Dear colleague,

A magnet that bends an Sb⁺ beam through 110° can bring a point source to a point image in the bend plane and across it, with no separate lens. Let a uniform field bend the axis through an angle φ, with 0 < φ < π, on a radius ρ. Rotate both pole faces by the same angle β, and place source and image on the axis at equal distances L from the faces. Ask that the rays from the source run parallel in both planes when they cross the midplane, the plane across the beam at half the bend. Then

tan β = ½ tan(φ/2),  L = 2ρ / tan(φ/2).

Two routes to this follow, one by forces and one by the action.

CONVENTIONS

Let s run along the axis in the beam direction, x outward from the centre of curvature, and y upward, so that x, y, s form a right-handed set. The bend plane is y = 0. A prime means d/ds. The ions have charge q > 0 and momentum p, the field inside is B₀ along +y, and p = qB₀ρ. Displacements and slopes are small.

The angle β is positive when a ray on the outside (x > 0) enters the field later and leaves it earlier than the axis does. With s = 0 where the axis enters, the entrance face is the line s = x tan β. The exit face is its mirror image in the midplane. I write t = tan(φ/2).

ROUTE 1: FORCES AND KICKS

Step 1, inside the magnet. In the bend plane every ion of momentum p moves on a circle of radius ρ. If the centre of that circle is shifted by a small distance e from the centre of the axis, the ion's displacement is x = e cos(θ − θ₀) to first order, with θ = s/ρ. Hence

x″ = −x/ρ².

The field is vertical and exerts no vertical force, so

y″ = 0.

Step 2, the face in the bend plane. An ion at displacement x enters the field later by the length x tan β. It misses a turn of x tan β/ρ toward the centre, so its outward slope gains

Δx′ = +x tan β/ρ.

The face defocuses in this plane.

Step 3, the face in the vertical plane. Let n = s cos β − x sin β be the distance from the entrance face, measured along its normal. On y = 0 let the field rise as B₀h(n), with h going from 0 to 1 in a thin layer. There is no current in the layer, so curl B = 0, and to first order in y the field has a horizontal component along the normal, B₀ y dh/dn. Its part along x is

B_x = −B₀ y sin β dh/dn.

The vertical force is q(v_s B_x − v_x B_s). The second product drops out at first order as the layer becomes thin, because v_x is then small along with y. Integrating the first over time, with ds = v dt and dn = cos β ds, gives

Δp_y = −qB₀ y sin β ∫(dh/dn) ds = −qB₀ y tan β,

Δy′ = −y tan β/ρ.

The face focuses in this plane, with the same strength as it defocuses in the other. Mirror symmetry gives the same two kicks at the exit.

Step 4, parallel rays in the bend plane. A ray leaves the source with slope α. Just after the entrance face

x₁ = Lα,  x₁′ = α(1 + L tan β/ρ).

The equation of Step 1 carries the slope to the midplane:

x′(mid) = x₁′ cos(φ/2) − (x₁/ρ) sin(φ/2).

Setting this to zero and dividing by α cos(φ/2)/ρ gives

ρ + L tan β = L t.  (A)

Step 5, parallel rays in the vertical plane. The slope after the face is α(1 − L tan β/ρ), and it stays constant inside. It vanishes when

L tan β = ρ.  (B)

Step 6, solution. Putting (B) into (A) gives 2L tan β = L t, so tan β = t/2. Then (B) gives L = 2ρ/t.

Step 7, the image. The magnet is its own mirror image in the midplane, and the ray equations keep their form when s is reversed about it. A ray with zero slope there is therefore even about the midplane. It left the axis at a distance L before the entrance, so it returns to the axis at L behind the exit. This holds for every small α and in both planes, and it completes the first derivation.

The magnification follows as well. Let u be the ray that starts on the axis with slope 1, and v a ray that starts at height 1. The combination vu′ − uv′ is constant inside the magnet and in the drifts, and a kick proportional to displacement leaves it unchanged. At the source it equals 1. At the image u = 0 and, by evenness, u′ = −1, so v = −1. The image is inverted and of equal size in both planes.

ROUTE 2: STATIONARY ACTION

This route uses neither forces nor kicks. For a static magnetic field and fixed momentum, Maupertuis' principle says that the trajectory between two fixed points makes

W = ∫dl + (q/p) ∫A·dl

stationary. The axis is one such trajectory between source and image. Expand W about it to second order in the displacement and call the second-order part J. The stationary paths of J are the first-order rays. The second point is thus an image of the first in a given plane if J has a stationary path in that plane which vanishes at both ends and is not zero throughout. Reflection in y = 0 leaves W unchanged, so J contains no product of x and y and splits into J_x and J_y.

By Stokes' theorem, the A-term of a displaced path minus that of the axis is q/p times the flux through a surface between them. I use this for both planes.

Step 1, J_x. Inside the sector the length is

∫[ρ + x + (dx/dθ)²/(2ρ)] dθ.

The area between path and axis, positive outward, is ∫(ρx + x²/2) dθ. With the sign conventions above, its flux contributes −area/ρ to W. The terms linear in x cancel, and what remains is

½∫(x′² − x²/ρ²) ds.

The rotated face removes from this area a triangle with sides |x₁| and |x₁| tan β. For x₁ < 0 it adds the same triangle on the inner side, where area counts as negative. In both cases the area changes by −½x₁² tan β, and W gains +x₁² tan β/(2ρ). The exit gives the same with x₂. Here x₁ and x₂ are the displacements at entrance and exit. Each drift contributes ½∫x′² ds.

Step 2, J_y. The length contributes ½∫y′² ds everywhere. The surface is now a vertical strip between the path and the axis. Inside the magnet the field lies in the strip and gives no flux. In the edge layer the field, being free of curl, has the component −B₀ y sin β dh/dn across the strip. Integration over height and along s gives a flux of −½B₀y₁² tan β. The face therefore contributes −y₁² tan β/(2ρ), and the exit −y₂² tan β/(2ρ).

Step 3, reduction to two variables. Hold the displacements at the faces fixed and make each section stationary. A drift is then a straight line and gives x₁²/(2L) or x₂²/(2L). In the sector the stationary path is

x = [x₁ sin(φ − θ) + x₂ sin θ]/sin φ.

Integration by parts leaves the boundary value ½(x₂x₂′ − x₁x₁′), with slopes taken inside the sector. This equals

[(x₁² + x₂²) cos φ − 2x₁x₂]/(2ρ sin φ).

For y the stationary path is straight over the length ρφ and gives (y₂ − y₁)²/(2ρφ). Both planes now have the form

J = ½a(x₁² + x₂²) − b x₁x₂,

with y in place of x for the vertical plane, and

bend plane: a = 1/L + tan β/ρ + cos φ/(ρ sin φ), b = 1/(ρ sin φ);

vertical plane: a = 1/L − tan β/ρ + 1/(ρφ), b = 1/(ρφ).

Step 4, stationarity. The conditions are ax₁ = bx₂ and ax₂ = bx₁. They have a nonzero solution if a = b, with x₁ = x₂, or if a = −b, with x₁ = −x₂. In the first case the path is even about the midplane and parallel to the axis there. In the second it is odd and crosses the axis there. Parallel rays thus require a = b in both planes.

In the bend plane, (1 − cos φ)/sin φ = t turns a = b into

1/L + tan β/ρ = t/ρ.

In the vertical plane the terms 1/(ρφ) cancel:

1/L = tan β/ρ.

Eliminating 1/L gives 2 tan β = t, and then L = 2ρ/t. This completes the second derivation.

WHAT EACH ROUTE ASSUMES

Both routes take a static, uniform field with straight faces, ions of one momentum, and no electric force, so that space charge is left out. Both work to first order in the displacements and slopes of the rays. Both use a curl-free edge field, expanded to first order in y before the layer is made thin.

Route 1 further assumes the Lorentz force law and treats each face as a sudden change of slope at fixed displacement. It gets the image from the mirror symmetry of the ray equations.

Route 2 further assumes Maupertuis' principle, and it needs W to second order to obtain rays to first order. Its reduction to two variables needs sin φ ≠ 0, which the range 0 < φ < π provides. It finds the image from a condition on the whole path and sorts the parallel case from the crossing case at the end.

YOUR MAGNET

Take φ = 110° and ρ = 500 mm. The faces are to be rotated by β = 35.5°, and source and image stand L = 700 mm from the faces. At the same radius a right-angle sector needs L = 2ρ, so the larger bend shortens both drifts.

For ¹²¹Sb⁺ at a kinetic energy of 30 keV, the nonrelativistic momentum gives B₀ = 0.548 T. The atomic masses used here and below are 120.9038 amu for ¹²¹Sb and 122.9042 amu for ¹²³Sb, less one electron mass each.

A source half-angle of 10 mrad in each plane sets the space the beam needs. Between the faces its half-height is constant at αL = 7.00 mm. In the bend plane, (A) and the sector equation give a half-width αL/cos(φ/2) = 12.2 mm at the midplane.

The separation of the isotopes follows from one more ray. An ion of momentum p(1 + δ) that enters along the axis has the concentric circle x = ρδ as a particular solution. At the exit it therefore has

x = ρδ(1 − cos φ),  x′ = δ sin φ.

The exit face adds xt/(2ρ) to the slope. After the drift L = 2ρ/t the displacement is

2ρδ(1 − cos φ) + 2ρδ sin φ/t = 4ρδ,

because sin φ/t = 1 + cos φ. The bend angle has dropped out.

At equal energy 1 + δ is the square root of the mass ratio. With the magnet set for ¹²¹Sb⁺, the ¹²³Sb⁺ image lies 16.5 mm further out. A source slit 2 mm wide has an image of the same width, so to this order the two isotopes are separated. For a small mass difference Δm, δ = Δm/(2m), and two images of width w touch when 2ρΔm/m = w. This gives a resolving power m/Δm = 2ρ/w = 500.

A last figure concerns the machining of the faces. By (A) and (B), the distance for parallel rays is ρ/(t − tan β) in the bend plane and ρ/tan β in the vertical plane. If both faces are rotated too far by a small angle ε, the first grows and the second shrinks, and they part by

2ρε(1 + 4/t²).

For ε = 1° this is 51.7 mm. A source placed for parallel rays in one plane is then out of place by that distance for the other.

The source distance that gives parallel rays at the midplane is plotted for each plane against the common rotation β of the two faces, with φ = 110° and ρ = 500 mm held fixed. The curves cross at β = 35.5°, where the single distance L = 700 mm serves both planes. With more rotation the distance grows in the bend plane and shrinks in the vertical plane, and with less it does the reverse.

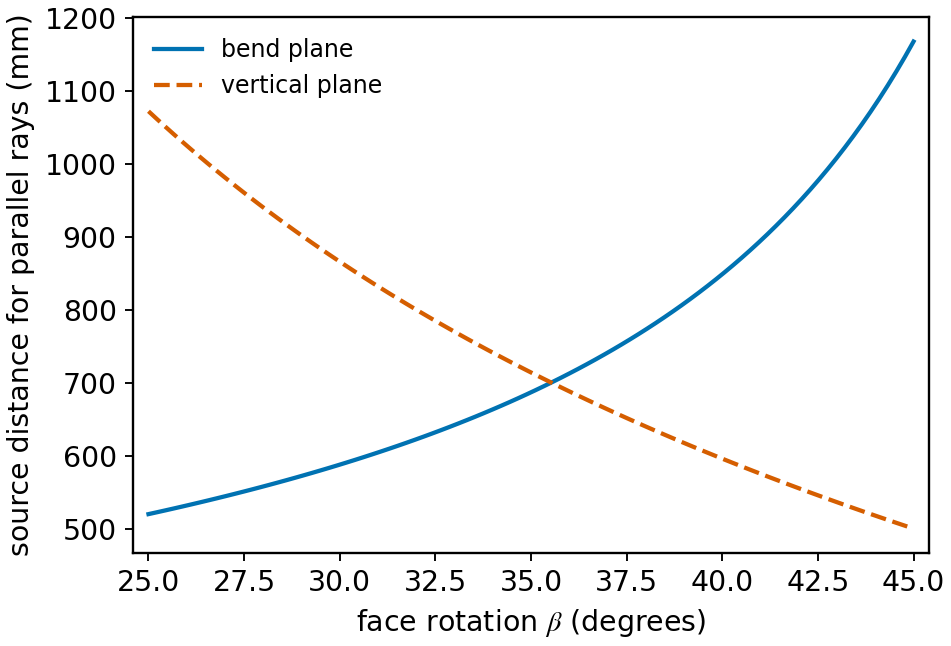

